# Shear and tensile creep constants: comments on an inverse problem for an indium lap joint

An isotropic von Mises solder that creeps in tension at the rate $\dot\varepsilon=A\sigma^n$ creeps in pure shear at the engineering shear rate

$$\dot\gamma=B\tau^n,\qquad B=3^{(n+1)/2}A. \tag{1}$$

Here $\sigma>0$ is the true tensile stress, $\dot\varepsilon$ the true strain rate, $\tau>0$ the shear stress, and $A$ and $n$ are positive constants. The inverse problem is to recover $A$ and $n$, with their errors, from the sliding speeds of a lap joint.

### On "von Mises solder"

A tensile law describes one kind of loading, so a rule for the other stress states has to be added. Three premises supply it.

1. The temperature is constant and the creep is steady: the rate is a function of the present stress, and elastic strain rates are zero.
2. The rate of deformation $D_{ij}=\tfrac12(\partial v_i/\partial X_j+\partial v_j/\partial X_i)$, with velocity $v_i$ and position $X_i$, derives from a potential: $D_{ij}=\partial\Phi/\partial\sigma_{ij}$.
3. The potential is a function of the von Mises stress

$$\sigma_e=\sqrt{\tfrac32 s_{ij}s_{ij}},\qquad s_{ij}=\sigma_{ij}-\tfrac13\sigma_{kk}\delta_{ij}.$$

Tension is positive, repeated tensor indexes are summed, and $\sigma_{12}$ and $\sigma_{21}$ count as separate variables in a derivative.

The deviator has no trace, so $s_{ij}\,ds_{ij}=s_{ij}\,d\sigma_{ij}$ and $\partial\sigma_e/\partial\sigma_{ij}=\tfrac32 s_{ij}/\sigma_e$. In tension along axis 1 the deviator is diagonal with entries $2\sigma/3$, $-\sigma/3$, $-\sigma/3$. Then $\sigma_e=\sigma$ and $D_{11}=\Phi'(\sigma)$. Setting this equal to $A\sigma^n$ fixes the potential, up to a constant, and with it the rate under any stress:

$$\Phi=\frac{A\sigma_e^{\,n+1}}{n+1},\qquad D_{ij}=\tfrac32A\sigma_e^{\,n-1}s_{ij}. \tag{2}$$

By (2) the trace of $D_{ij}$ vanishes, so creep conserves volume. An added hydrostatic pressure leaves $s_{ij}$, and therefore the rate, unchanged.

### On the exponent $(n+1)/2$

In pure shear $\sigma_{12}=\sigma_{21}=\tau$ and the other components vanish. Both entries count in the sum, so $s_{ij}s_{ij}=2\tau^2$ and $\sigma_e=\sqrt3\,\tau$. The engineering shear rate is defined as twice the tensor component, and (2) gives

$$\dot\gamma=2D_{12}=2\cdot\tfrac32A(\sqrt3\,\tau)^{n-1}\tau=3^{(n+1)/2}A\tau^n,$$

which is (1).

The factor has two sources. Define the equivalent rate $\dot\varepsilon_e=\sqrt{\tfrac23D_{ij}D_{ij}}$, which by (2) equals $A\sigma_e^n$. In shear $D_{ij}D_{ij}=\dot\gamma^2/2$, so that

$$\sigma_e=\sqrt3\,\tau,\qquad \dot\varepsilon_e=\dot\gamma/\sqrt3. \tag{3}$$

The conversion of the stress contributes $n$ factors of $\sqrt3$, and the conversion of the rate contributes one more. The two conversions are reciprocal, so the power dissipated per volume is the same in both descriptions: $\tau\dot\gamma=\sigma_e\dot\varepsilon_e$.

### On "pure shear" in a joint that slides

The model joint is a uniform solder layer of thickness $h$ and constant bonded area $S$ between two rigid, parallel plates. The solder does not slip on the plates. They carry a tangential force $F$ and no normal force, and one slides past the other at the speed $V$. The layer is treated as a piece of an unbounded layer, so free edges have no part in the model.

With axis 2 normal to the plates, the velocity is $v_1=VX_2/h$. This motion is simple shear: its gradient is the sum of a deformation with $D_{12}=D_{21}=V/(2h)$ and a rigid rotation. The rotation does not enter (2). Since (2) makes $s_{ij}$ proportional to $D_{ij}$, the deviator has the shear components $s_{12}=s_{21}$ and no others. The remaining hydrostatic part equals $\sigma_{22}$, which is zero because the plates carry no normal force.

The stress is thus a pure shear, and being uniform it satisfies equilibrium. With $\tau=F/S$ and $\dot\gamma=V/h$, equation (1) becomes

$$V=3^{(n+1)/2}A\,h\left(\frac FS\right)^n. \tag{4}$$

### On the unit of $A$

The unit of $A$ contains the stress unit to the power $-n$, so it changes when the estimate of $n$ changes. To obtain constants with a fixed unit, choose a reference stress $\sigma_0$ of 1 MPa and a reference rate $\nu_0$ of 1 s⁻¹. Define

$$A_0=A\sigma_0^n,\qquad B_0=B\sigma_0^n,\qquad a=\ln\frac{A_0}{\nu_0},\qquad b=\ln\frac{B_0}{\nu_0}.$$

$A_0$ is the tensile rate at $\sigma=\sigma_0$, and $B_0$ is the shear rate at $\tau=\sigma_0$. With $q=\ln\sqrt3$, the conversion (1) is linear:

$$b=a+(n+1)q. \tag{5}$$

### On the readings

The following readings are made for the exercise and rounded as data are. They stand for one pure indium lap joint at room temperature, 295 K, with a bonded area of 25 mm² and a thickness of 0.5 mm, loaded by $N=5$ forces in turn. The indium is modelled by the three premises above. The constants inferred belong to this model and these readings, and are not measured properties of indium.

| Reading | Force $F$ (N) | Steady speed $V$ (nm/s) |
|---|---|---|
| 1 | 20 | 0.46 |
| 2 | 25 | 1.3 |
| 3 | 32 | 4.9 |
| 4 | 40 | 14 |
| 5 | 50 | 42 |

Errors are given as standard deviations of natural logarithms, which to first order are relative errors. Each speed has its own error, rounding included, with $u_V$ = 0.05. Three further errors are common to all readings: $u_h$ = 0.04 for the thickness, $u_S$ = 0.03 for the area and $u_F$ = 0.01 for the scale factor of the force gauge. All these errors have zero mean and are independent of one another. The forces have no scatter of their own.

### On running the formula backward

Put $x_i=\ln[F_i/(S\sigma_0)]$ and $y_i=\ln[V_i/(h\nu_0)]$. Equation (4) is then the straight line $y=b+nx$. The $y_i$ have equal scatter, so they receive equal weights in the sum of squared residuals $\sum_i r_i^2$, where $r_i=y_i-b-nx_i$.

Let bars denote means over the readings, and write $d_i=x_i-\bar x$ and $Q=\sum_i d_i^2$. Setting the derivatives of the sum with respect to $b$ and $n$ to zero, and then using (5), gives

$$n=\frac1Q\sum_i d_i\,y_i,\qquad b=\bar y-n\bar x,\qquad a=\bar y-q-n(\bar x+q). \tag{6}$$

The last formula is also the intercept of a line fitted to the points $(x_i+q,\;y_i-q)$. By (3) these are the readings converted to tension, so converting before the fit and converting after it give the same constants.

| Reading | $\tau$ (MPa) | $\dot\gamma$ (s⁻¹) | $r_i$ |
|---|---|---|---|
| 1 | 0.800 | 9.2 × 10⁻⁷ | 0.015 |
| 2 | 1 | 2.6 × 10⁻⁶ | -0.052 |
| 3 | 1.28 | 9.8 × 10⁻⁶ | 0.052 |
| 4 | 1.60 | 2.8 × 10⁻⁵ | -0.004 |
| 5 | 2 | 8.4 × 10⁻⁵ | -0.011 |

The readings give $\bar x$ = 0.2374, $\bar y$ = -11.632 and $Q$ = 0.5304. From (6), the exponent is $n$ = 4.955 and the shear constant is $B_0$ = 2.74 × 10⁻⁶ s⁻¹. The conversion factor $3^{(n+1)/2}$ is 26.3, so the tensile constant is $A_0$ = 1.04 × 10⁻⁷ s⁻¹.

For a correct straight-line model with independent errors, $\chi^2=\sum_i r_i^2/u_V^2$ has the mean $N-2$. Here it is 2.3, below that mean, so the residuals give no ground for rejecting a single exponent.

### On what a good fit cannot reveal

Identifying $\tau$ with $\sigma$ and $\dot\gamma$ with $\dot\varepsilon$ makes $A_0$ too large by the whole factor 26.3. Converting the stress but not the rate makes it too large by $\sqrt3$. Taking $V/h$ for the tensor component $D_{12}$ makes it too large by 2. Each of these mistakes translates all points of the logarithmic plot by the same amount. The slope and the residuals stay as they were, so $\chi^2$ detects none of them.

### On the scatter of the speeds

Let $e_i$ be the error of $y_i$. The estimates (6) are linear in the $y_i$, so

$$\delta\bar y=\frac1N\sum_i e_i,\qquad \delta n=\frac1Q\sum_i d_i\,e_i.$$

Independence of the $e_i$ gives

$$\operatorname{Var}\bar y=\frac{u_V^2}{N},\qquad \operatorname{Var}n=\frac{u_V^2}{Q},\qquad \operatorname{Cov}(\bar y,n)=\frac{u_V^2}{NQ}\sum_i d_i=0.$$

The standard deviation of $n$ is therefore 0.069. Doubling every $d_i$, which spreads the loads over twice the logarithmic range, would halve it.

From (6), $\delta a=\delta\bar y-(\bar x+q)\,\delta n$. The two terms are uncorrelated, so the scatter contributes

$$\operatorname{Var}a=u_V^2\left[\frac1N+\frac{(\bar x+q)^2}{Q}\right],\qquad \operatorname{Cov}(a,n)=-\frac{(\bar x+q)\,u_V^2}{Q}. \tag{7}$$

This part of the standard deviation of $a$ is 0.058, and its correlation coefficient with $n$ is -0.92. The negative sign means that a slope fitted too high goes with an $A_0$ fitted too low. The same steps with $q$ set to zero give the variance of $b$ and $\operatorname{Cov}(b,n)=-\bar x\,u_V^2/Q$.

### On the error of the conversion factor

The factor $3^{(n+1)/2}$ contains the fitted exponent, so its logarithm has the standard deviation $q\sqrt{\operatorname{Var}n}$, here 0.038. That error comes from the same readings as the error of $b$. Equation (5), read in its two directions, gives

$$\operatorname{Var}a=\operatorname{Var}b-2q\operatorname{Cov}(b,n)+q^2\operatorname{Var}n,$$

$$\operatorname{Var}b=\operatorname{Var}a+2q\operatorname{Cov}(a,n)+q^2\operatorname{Var}n.$$

Treating $b$ and $n$ as independent drops the term $2q\bar x\,u_V^2/Q$ from the first line. For these readings that would give 0.047 for the scatter of $a$, smaller than the correct 0.058. By the second line, converting tensile constants to shear constants with their errors likewise requires the covariance of the pair.

### On errors common to all readings

Let $\delta\ln h$, $\delta\ln S$ and $\delta\ln F$ denote recorded minus true logarithms. They shift every $y_i$ by $-\delta\ln h$ and every $x_i$ by $\delta\ln F-\delta\ln S$. The $d_i$ do not change, and since they sum to zero, neither does $n$. The shifts of the means enter (6) as

$$\delta a=\delta b=-\delta\ln h+n\,\delta\ln S-n\,\delta\ln F. \tag{8}$$

An area recorded too large makes the stress seem too small, so the observed speed is ascribed to a solder that creeps more readily. To first order in the errors, (8) adds to the variances of $a$ and $b$ the amount

$$u_c^2=u_h^2+n^2\left(u_S^2+u_F^2\right), \tag{9}$$

and leaves their covariances with $n$ unchanged. Equations (7) and (9) give the error budget of $a$.

| Source | Standard deviation | Value | Share of variance (%) |
|---|---|---|---|
| Mean of the speeds | $u_V/\sqrt N$ | 0.022 | 1.7 |
| Fitted slope | $(\bar x+q)\,u_V/\sqrt Q$ | 0.054 | 9.9 |
| Thickness | $u_h$ | 0.040 | 5.4 |
| Area | $n\,u_S$ | 0.149 | 74.7 |
| Force scale | $n\,u_F$ | 0.050 | 8.3 |

The entries add in quadrature to 0.172. The area supplies more than half of the variance, although its relative error is smaller than that of the thickness, because (8) multiplies it by $n$. Further readings on the same joint with the same gauge reduce the scatter terms, but cannot bring the total below $u_c$ = 0.162.

### On the stress at which the tensile rate is best known

Define $\sigma_*=\sigma_0e^{\bar x+q}$, which is $\sqrt3$ times the geometric mean of the applied shear stresses. The inferred tensile law and its variance are

$$\ln\frac{\dot\varepsilon}{\nu_0}=\bar y-q+n\ln\frac{\sigma}{\sigma_*},$$

$$\operatorname{Var}\ln\frac{\dot\varepsilon}{\nu_0}=u_V^2\left[\frac1N+\frac{\ln^2(\sigma/\sigma_*)}{Q}\right]+u_c^2. \tag{10}$$

The variance is least at $\sigma_*$ = 2.20 MPa. There the rate is 5.13 × 10⁻⁶ s⁻¹, its logarithm has the standard deviation 0.163, and its error is uncorrelated with that of $n$. The correlation in (7) thus results from quoting the rate at $\sigma_0$ instead of $\sigma_*$.

If the rate is prescribed and the stress is sought, an error in the logarithm of the rate is divided by $n$. The stress that produces the rate just quoted has a relative error of 3.3 %.

### On a wrong zero of the force gauge

The budget above takes the zero of the gauge as correct. Adding a constant $F_0$ to each recorded force shifts $x_i$ by $F_0/F_i$ to first order, and this shift differs from reading to reading. Differentiating the slope in (6) gives

$$\frac{\partial n}{\partial x_i}=\frac{(y_i-\bar y)-2nd_i}{Q}=\frac{r_i-nd_i}{Q},$$

where $y_i-\bar y=nd_i+r_i$ was used. Hence, to first order,

$$\delta n=\frac{F_0}{Q}\sum_i\frac{r_i-nd_i}{F_i},\qquad \delta a=-\frac{nF_0}{N}\sum_i\frac1{F_i}-(\bar x+q)\,\delta n. \tag{11}$$

An offset of 0.5 N gives $\delta n$ = 0.081 and $\delta a$ = -0.146. A positive offset compresses the logarithmic range of the loads and so steepens the line. This offset moves the exponent by more than its standard deviation from scatter, whereas a wrong scale factor leaves the exponent unchanged.

### On whether the joint tests the factor $\sqrt3$

Replace $\sigma_e$ in the potential by another convex, isotropic equivalent stress $\hat\sigma$. Let it be homogeneous of first degree, independent of pressure, unchanged when the stress changes sign and differentiable at pure shear. Normalise it to equal $\sigma$ in tension, and write its value in pure shear as $k\tau$.

Reversing a pure shear and exchanging its two loaded principal axes restores it. The principal rates therefore have the form $(D,0,-D)$, and this stress again drives the sliding motion of the joint. Euler's theorem for homogeneous functions gives $\sigma_{ij}D_{ij}=(n+1)\Phi=A\hat\sigma^{\,n+1}$. In pure shear the left side is $\tau\dot\gamma$, so

$$\dot\gamma=k^{n+1}A\tau^n. \tag{12}$$

The von Mises stress has $k=\sqrt3$. The Tresca stress, the largest principal stress minus the smallest, has $k=2$; in tension either of the two equal principal stresses may serve as the smallest, and both choices give the axial rate $A\sigma^n$.

By (12) the lap readings determine $n$ and the product $k^{n+1}A$, and cannot separate $k$ from $A$. A Tresca solder fits them with the same residuals and an $A_0$ equal to 0.42 times the von Mises value.

One tensile reading separates the two. Let it, too, be made for the exercise: a bar of the same solder at the same temperature creeps at $\dot\varepsilon_t$ = 5.6 × 10⁻⁶ s⁻¹ under $\sigma_t$ = 2.2 MPa. Its logarithmic rate has an independent error $u_t$ = 0.08, which includes the effect of the error in its stress. Put $x_t=\ln(\sigma_t/\sigma_0)$ and $y_t=\ln(\dot\varepsilon_t/\nu_0)$. Dividing (12), taken at the mean point $(\bar x,\bar y)$, by the tensile law eliminates $A$:

$$\ln k=\frac{\bar y-y_t+n(x_t-\bar x)}{n+1}. \tag{13}$$

The derivative of (13) with respect to $n$ is $(x_t-\bar x-\ln k)/(n+1)$. The common errors enter through $\bar y-n\bar x$, as in (8). To first order,

$$\operatorname{Var}\ln k=\frac{1}{(n+1)^2}\left[\frac{u_V^2}{N}+\frac{u_V^2}{Q}(x_t-\bar x-\ln k)^2+u_c^2+u_t^2\right]. \tag{14}$$

The result is $k$ = 1.71 ± 0.05. On the logarithmic scale it lies 0.4 standard deviations from $\sqrt3$ and 5.2 from 2. The made readings are thus consistent with the von Mises conversion and reject the Tresca conversion at the stated errors.

The creep rate is plotted against stress on logarithmic axes, with the line fitted to the five lap readings and the two tensile laws that (12) infers from it, all with the slope $n$ = 4.95 and continued beyond the range of the readings. At equal stress the von Mises line lies below the shear line by the factor 26.3, and the Tresca line by the factor 62.0. The tensile reading at 2.2 MPa falls close to the von Mises line and above the Tresca line.

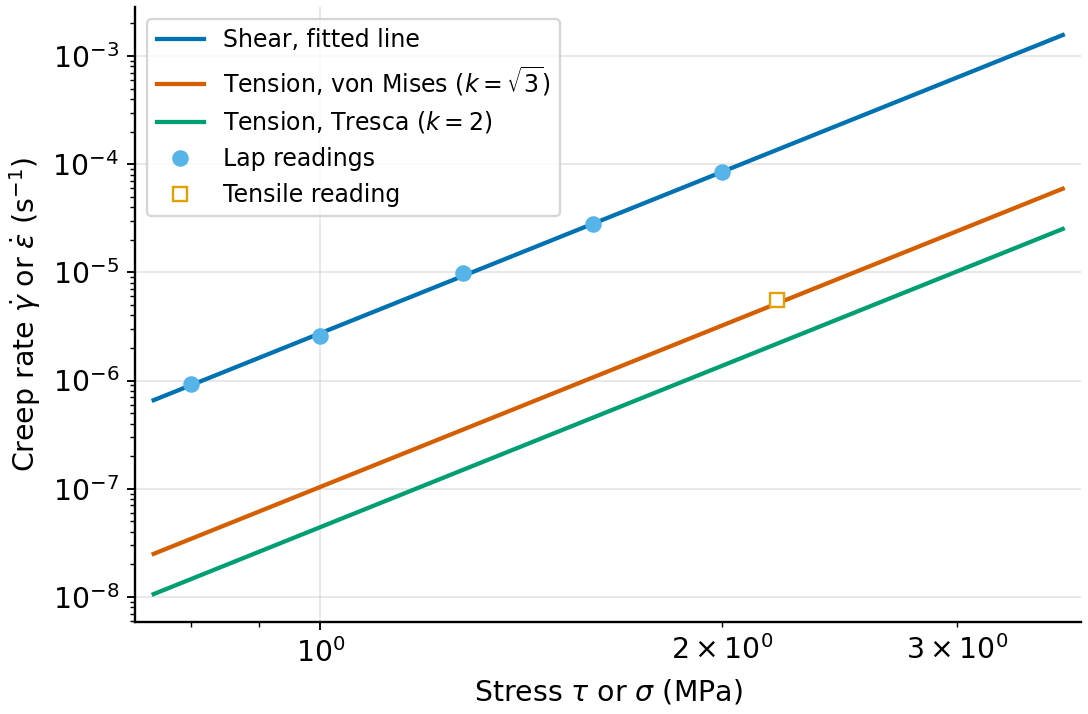

### On the answer and its range

Under the three premises, with a uniform layer between rigid plates and a correctly zeroed gauge, the five lap readings give the following constants. The limits are one standard deviation in $n$, $a$ and $b$.

| Constant | Estimate | Lower limit | Upper limit |
|---|---|---|---|
| $n$ | 4.95 | 4.89 | 5.02 |
| Tensile $A_0$ (s⁻¹) | 1.04 × 10⁻⁷ | 8.8 × 10⁻⁸ | 1.2 × 10⁻⁷ |
| Shear $B_0$ (s⁻¹) | 2.74 × 10⁻⁶ | 2.3 × 10⁻⁶ | 3.2 × 10⁻⁶ |

They refer to 295 K and to shear stresses from 0.800 to 2 MPa. By (3) these correspond to tensile stresses from 1.39 to 3.46 MPa. The reference stress $\sigma_0$ lies below the tensile interval, so reading $A_0$ as a creep rate at $\sigma_0$ uses the premise that the same power law continues down to that stress. The rate at $\sigma_*$, which lies inside the interval, needs no such continuation.